# Volume relaxation of a dynamic-composition layer

**Lecturer:** A dynamic-composition calculation follows ion trajectories through a stack of flat layers and updates the atoms in each layer as ions come to rest and recoils move. For one layer, let $A_j$ be the number of atoms of species $j$ per unit lateral area. Given the $A_j$, we want the layer's thickness $h$, its total atomic density $N$, and the change in $h$ when a dose is retained.

**Student:** Counts per area contain no length along the depth axis. Where does a thickness come from?

**Lecturer:** From three premises.

1. The lateral area $S$ of the layer is fixed, and the thickness is uniform over it.
2. Each atom of species $j$ takes up a fixed volume $1/N_j$, whatever its neighbours, its depth and the dose.
3. The volume of a relaxed layer is the sum of the volumes of its atoms, with no voids and no overlaps.

Relaxation changes the thickness and leaves every count as it is.

**Student:** What is $N_j$ physically? You wrote a volume as the inverse of a density.

**Lecturer:** Take a relaxed layer of species $j$ alone, with $M$ atoms. By premises 2 and 3 its volume is $M/N_j$, so its atoms per volume are $M/(M/N_j)=N_j$. Thus $N_j$ is the atomic density of a pure layer of $j$ in this model.

## Thickness and density

**Lecturer:** Now mix the species. The layer holds $SA_j$ atoms of species $j$, and these take up the volume $SA_j/N_j$. Premise 3 equates the sum to the layer's volume $Sh$:

$$
Sh=\sum_j \frac{SA_j}{N_j}.
$$

Dividing by the fixed area gives

$$
h=\sum_j\frac{A_j}{N_j}.
$$

**Student:** Why may all of the volume change go into the thickness? A free lump of matter could grow sideways too.

**Lecturer:** Premise 1 forbids it here. The volume is $Sh$ with $S$ constant, so a volume change $\Delta V$ requires $\Delta h=\Delta V/S$.

For the density, let $A=\sum_j A_j$ be the total areal count, with $A>0$, and let $c_j=A_j/A$ be the atomic fractions, so that $\sum_j c_j=1$. The layer has $SA$ atoms in the volume $Sh$, hence

$$
N=\frac{A}{h}=\frac{A}{\sum_j A c_j/N_j}=\frac{1}{\sum_j c_j/N_j}.
$$

**Student:** I would have averaged the densities directly, $\sum_j c_jN_j$. Why is that not the same thing?

**Lecturer:** Because $c_j$ is a share of the atoms, and a density is averaged with shares of the volume. The volume share of species $j$ is

$$
\varphi_j=\frac{A_j/N_j}{h},\qquad \sum_j\varphi_j=1.
$$

Since $\varphi_jN_j=A_j/h$, summing over the species gives

$$
\sum_j\varphi_jN_j=\frac{A}{h}=N.
$$

So the direct average works with $\varphi_j$ as weights. With $c_j$ as weights, what you average is the volume per atom: $1/N=\sum_j c_j/N_j$.

**Student:** How far apart are the two for two species?

**Lecturer:** Put $1/N=c_1/N_1+c_2/N_2$ over a common denominator, which gives $N=N_1N_2/(c_1N_2+c_2N_1)$. Then

$$
c_1N_1+c_2N_2-N=
\frac{(c_1N_1+c_2N_2)(c_1N_2+c_2N_1)-N_1N_2}{c_1N_2+c_2N_1}.
$$

The product in the numerator expands to $(c_1^2+c_2^2)N_1N_2+c_1c_2(N_1^2+N_2^2)$. Because $c_1+c_2=1$, we have $c_1^2+c_2^2-1=-2c_1c_2$. The numerator is therefore $c_1c_2(N_1-N_2)^2$, and

$$
c_1N_1+c_2N_2-N=\frac{c_1c_2(N_1-N_2)^2}{c_1N_2+c_2N_1}.
$$

When both species are present and their pure densities differ, the right side is positive, so your average overstates the density.

## What the relaxation step does

**Student:** If the density is fixed by the composition, how can the calculation ever have a layer that needs relaxing?

**Lecturer:** The update has two stages. In the first, the thickness is frozen at its old value $h'$ while the counts change to new values $A_j$. The partial densities at the end of that stage are

$$
n_j'=\frac{A_j}{h'}.
$$

Premise 3 describes the relaxed layer, so these frozen densities need not satisfy it. In the second stage the thickness moves to $h=\sum_jA_j/N_j$. Let $\lambda$ be the ratio of new to old thickness:

$$
\lambda=\frac{h}{h'}=\sum_j\frac{A_j}{N_jh'}=\sum_j\frac{n_j'}{N_j}.
$$

**Student:** So $\lambda$ compares the volume the atoms demand with the volume they have been given?

**Lecturer:** Yes. If $\lambda>1$ the frozen layer is overfull and expands; if $\lambda<1$ it is underfull and contracts. The counts stay put, so the relaxed partial densities are

$$
n_j=\frac{A_j}{h}=\frac{n_j'}{\lambda},
\qquad
\sum_j\frac{n_j}{N_j}=\frac{1}{\lambda}\sum_j\frac{n_j'}{N_j}=1.
$$

Every term in the last sum is nonnegative, so $n_j\le N_j$ for each species. However large the dose, the relaxed layer cannot hold species $j$ at more than its pure density.

## Swelling by a retained dose

**Student:** Now the swelling. If I add ions to a host, should the swelling not depend on the host's density?

**Lecturer:** Write the thickness before and after. Let the relaxed layer start with counts $A_j^{(0)}$ and end with counts $A_j^{(0)}+\Delta A_j$. Since $h$ is linear in the counts,

$$
\Delta h=\sum_j\frac{A_j^{(0)}+\Delta A_j}{N_j}-\sum_j\frac{A_j^{(0)}}{N_j}
=\sum_j\frac{\Delta A_j}{N_j}.
$$

Now let species $i$ gain the areal count $D$, and let every other count be unchanged. One term survives:

$$
\Delta h=\frac{D}{N_i}.
$$

The host contributes the same thickness before and after, so its density cancels from the difference.

**Student:** You slipped in "every other count be unchanged". The beam also sputters the host.

**Lecturer:** Then the host has its own term. If $L$ host atoms per unit area are lost from the layer and the host's pure density is $N_{\rm h}$, we have $\Delta A_{\rm h}=-L$ and

$$
\Delta h=\frac{D}{N_i}-\frac{L}{N_{\rm h}}.
$$

The retained dose still contributes $D/N_i$, but the net change is smaller. It vanishes when

$$
L=D\,\frac{N_{\rm h}}{N_i},
$$

provided the layer had that many host atoms to lose. Beyond that loss the layer is thinner than at the start.

**Student:** And is $D$ the fluence I dial in?

**Lecturer:** $D$ is the layer's net gain of species $i$. Suppose that this one layer is the whole target. Let $\Phi$ be the incident fluence of species $i$, and let $E_i$ be the number of atoms of species $i$ per unit area that leave the target through either face. This count includes reflected ions, transmitted ions and sputtered atoms of that species. Conservation of atoms gives

$$
D=\Phi-E_i .
$$

Putting $\Phi$ in place of $D$ would overstate the swelling term by $E_i/N_i$.

## Many layers and many updates

**Student:** That was one layer. The ions stop over a range of depths, and recoils carry host atoms from one layer into another. Surely the profile matters for how far the surface moves?

**Lecturer:** Let $A_{jk}$ be the areal count of species $j$ in layer $k$. The thickness of the whole stack is

$$
H=\sum_kh_k=\sum_k\sum_j\frac{A_{jk}}{N_j}
=\sum_j\frac{1}{N_j}\sum_kA_{jk}.
$$

The inner sum on the right is the total areal count of species $j$ in the stack. A recoil that leaves layer $k$ and stops in layer $l$ lowers one term of that sum and raises another by the same amount. It shifts thickness between layers and leaves $H$ unchanged. If the stack as a whole retains $D$ of species $i$ and loses no other atoms, then

$$
\Delta H=\frac{D}{N_i}
$$

for any depth profile of the retained atoms.

**Student:** The calculation relaxes the layers after every simulated ion, though. Each relaxation multiplies the thickness by its own $\lambda$. Why do the factors not compound into something larger than $D/N_i$?

**Lecturer:** Follow one layer through $m$ updates, each adding an areal count $q=D/m$ of species $i$. Call the relaxed thickness after update $r$ $h_r$, with $h_0$ at the start. Before update $r$ relaxes, the frozen thickness is $h_{r-1}$, and the atoms demand $h_{r-1}+q/N_i$. Thus

$$
\lambda_r=\frac{h_{r-1}+q/N_i}{h_{r-1}}=\frac{h_r}{h_{r-1}}.
$$

The denominator of each factor is the numerator of the previous one, so the product telescopes:

$$
h_0\prod_{r=1}^{m}\lambda_r=h_m=h_0+\frac{mq}{N_i}=h_0+\frac{D}{N_i}.
$$

The result does not depend on $m$. Each later factor is closer to 1, because the same added thickness is compared with a thicker layer.

**Student:** What if a layer grows so thick that the program cuts it in two?

**Lecturer:** Let the cut give a fraction $f$ of every count to one piece and $1-f$ to the other. By linearity their thicknesses are $fh$ and $(1-f)h$, which add up to $h$. Both pieces keep the old atomic fractions, and therefore the old density.

## Does the density go up or down?

**Student:** One thing still bothers me. I am pushing extra atoms into a solid. Should its density not rise?

**Lecturer:** In the frozen stage it does, because $A$ grows at fixed $h'$. After relaxation the answer depends on the two pure densities. Take a host with fixed areal count $A_{\rm h}$ that contains no species $i$ at first. With a retained dose $D$,

$$
h(D)=\frac{A_{\rm h}}{N_{\rm h}}+\frac{D}{N_i},
\qquad
N(D)=\frac{A_{\rm h}+D}{h(D)}.
$$

Differentiate the quotient, using $dh/dD=1/N_i$:

$$
\frac{dN}{dD}=\frac{1}{h}-\frac{A_{\rm h}+D}{h^2N_i}
=\frac{1}{h}\left(1-\frac{N}{N_i}\right).
$$

**Student:** That has $N$ on the right, and $N$ changes with dose. Could the sign flip halfway?

**Lecturer:** Compare $N$ with $N_i$ directly. From the definitions, $Nh=A_{\rm h}+D$ and $N_ih=A_{\rm h}N_i/N_{\rm h}+D$. Subtracting and dividing by $h$ gives

$$
N-N_i=\frac{A_{\rm h}}{h}\left(1-\frac{N_i}{N_{\rm h}}\right).
$$

The sign of the right side is set by the two pure densities and does not change with dose. If $N_i<N_{\rm h}$, then $N>N_i$ throughout and the density falls as dose is retained. If $N_i>N_{\rm h}$, it rises. If the two are equal, it stays constant. As $D$ grows without bound at fixed $A_{\rm h}$, so does $h$, and $N$ tends to $N_i$.

**Student:** So the layer can swell while its atomic density falls, even though I have added atoms?

**Lecturer:** Yes. The added atoms bring volume with them, and when $N_i<N_{\rm h}$ they bring more volume per atom than the host atoms have.

## Titanium retained in aluminium

**Student:** Then put numbers in. Titanium in aluminium, with a retained dose of 2 × 10¹⁷ cm$^{-2}$.

**Lecturer:** Take a model layer that is 200 nm of pure Al at the start. All the retained Ti stays inside it, and no Al leaves it. For the pure densities I use assumed model parameters: $N_{\rm Al}=$ 6.0 × 10²² cm$^{-3}$ and $N_{\rm Ti}=$ 5.7 × 10²² cm$^{-3}$. The results that follow belong to this model.

The Al count is $A_{\rm Al}=N_{\rm Al}h_0=$ 1.20 × 10¹⁸ cm$^{-2}$. With the Ti added, the atomic fraction of Ti averaged over the layer is

$$
c_{\rm Ti}=\frac{D}{A_{\rm Al}+D},
$$

which is 0.143.

**Student:** And before the layer is allowed to relax?

**Lecturer:** If the whole dose is entered at the frozen thickness, the total density is $(A_{\rm Al}+D)/h_0=$ 7.00 × 10²² cm$^{-3}$. That is above both pure densities, so the layer is overfull. The relaxation factor is $\lambda=1+D/(N_{\rm Ti}h_0)=$ 1.175.

The swelling is

$$
\Delta h=\frac{D}{N_{\rm Ti}},
$$

which is 35.1 nm. The relaxed thickness is therefore 235.1 nm, and the relaxed density is $N=(A_{\rm Al}+D)/h=$ 5.955 × 10²² cm$^{-3}$.

The density at frozen thickness climbs steeply with the retained dose, while the relaxed density falls slightly below that of pure Al. Both are plotted against $D$ for the layer that starts as 200 nm of pure Al and loses none of it, with the whole dose $D$ entered before the layer relaxes. At the right edge, where $D$ is the full dose, the lower curve ends at the relaxed density just found.

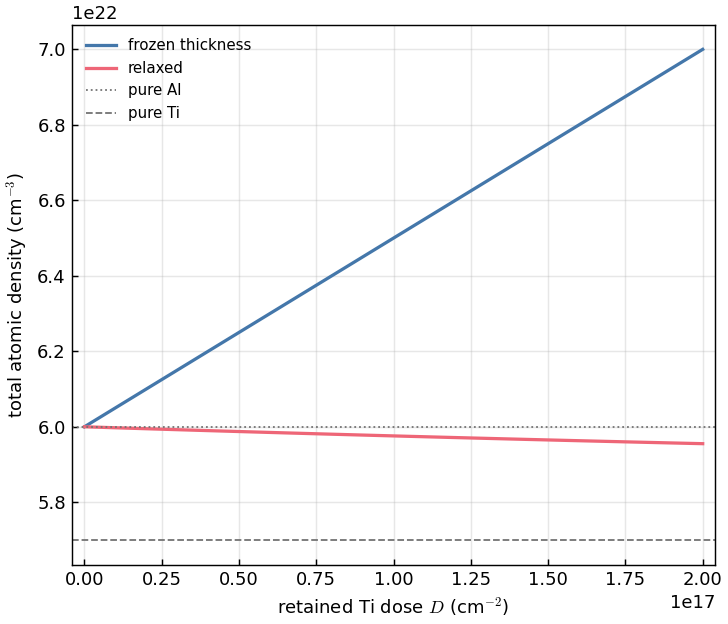

**Student:** That density lies between the two pure ones and below that of the starting Al, as the sign rule requires for $N_{\rm Ti}<N_{\rm Al}$. How much Al would the beam have to remove to hide the swelling?

**Lecturer:** Set the net thickness change to zero. The required loss is $L=DN_{\rm Al}/N_{\rm Ti}=$ 2.11 × 10¹⁷ cm$^{-2}$, which is less than the Al count of the layer. With no Al lost, as assumed here, the surface moves outward relative to the back of the layer by the full 35.1 nm.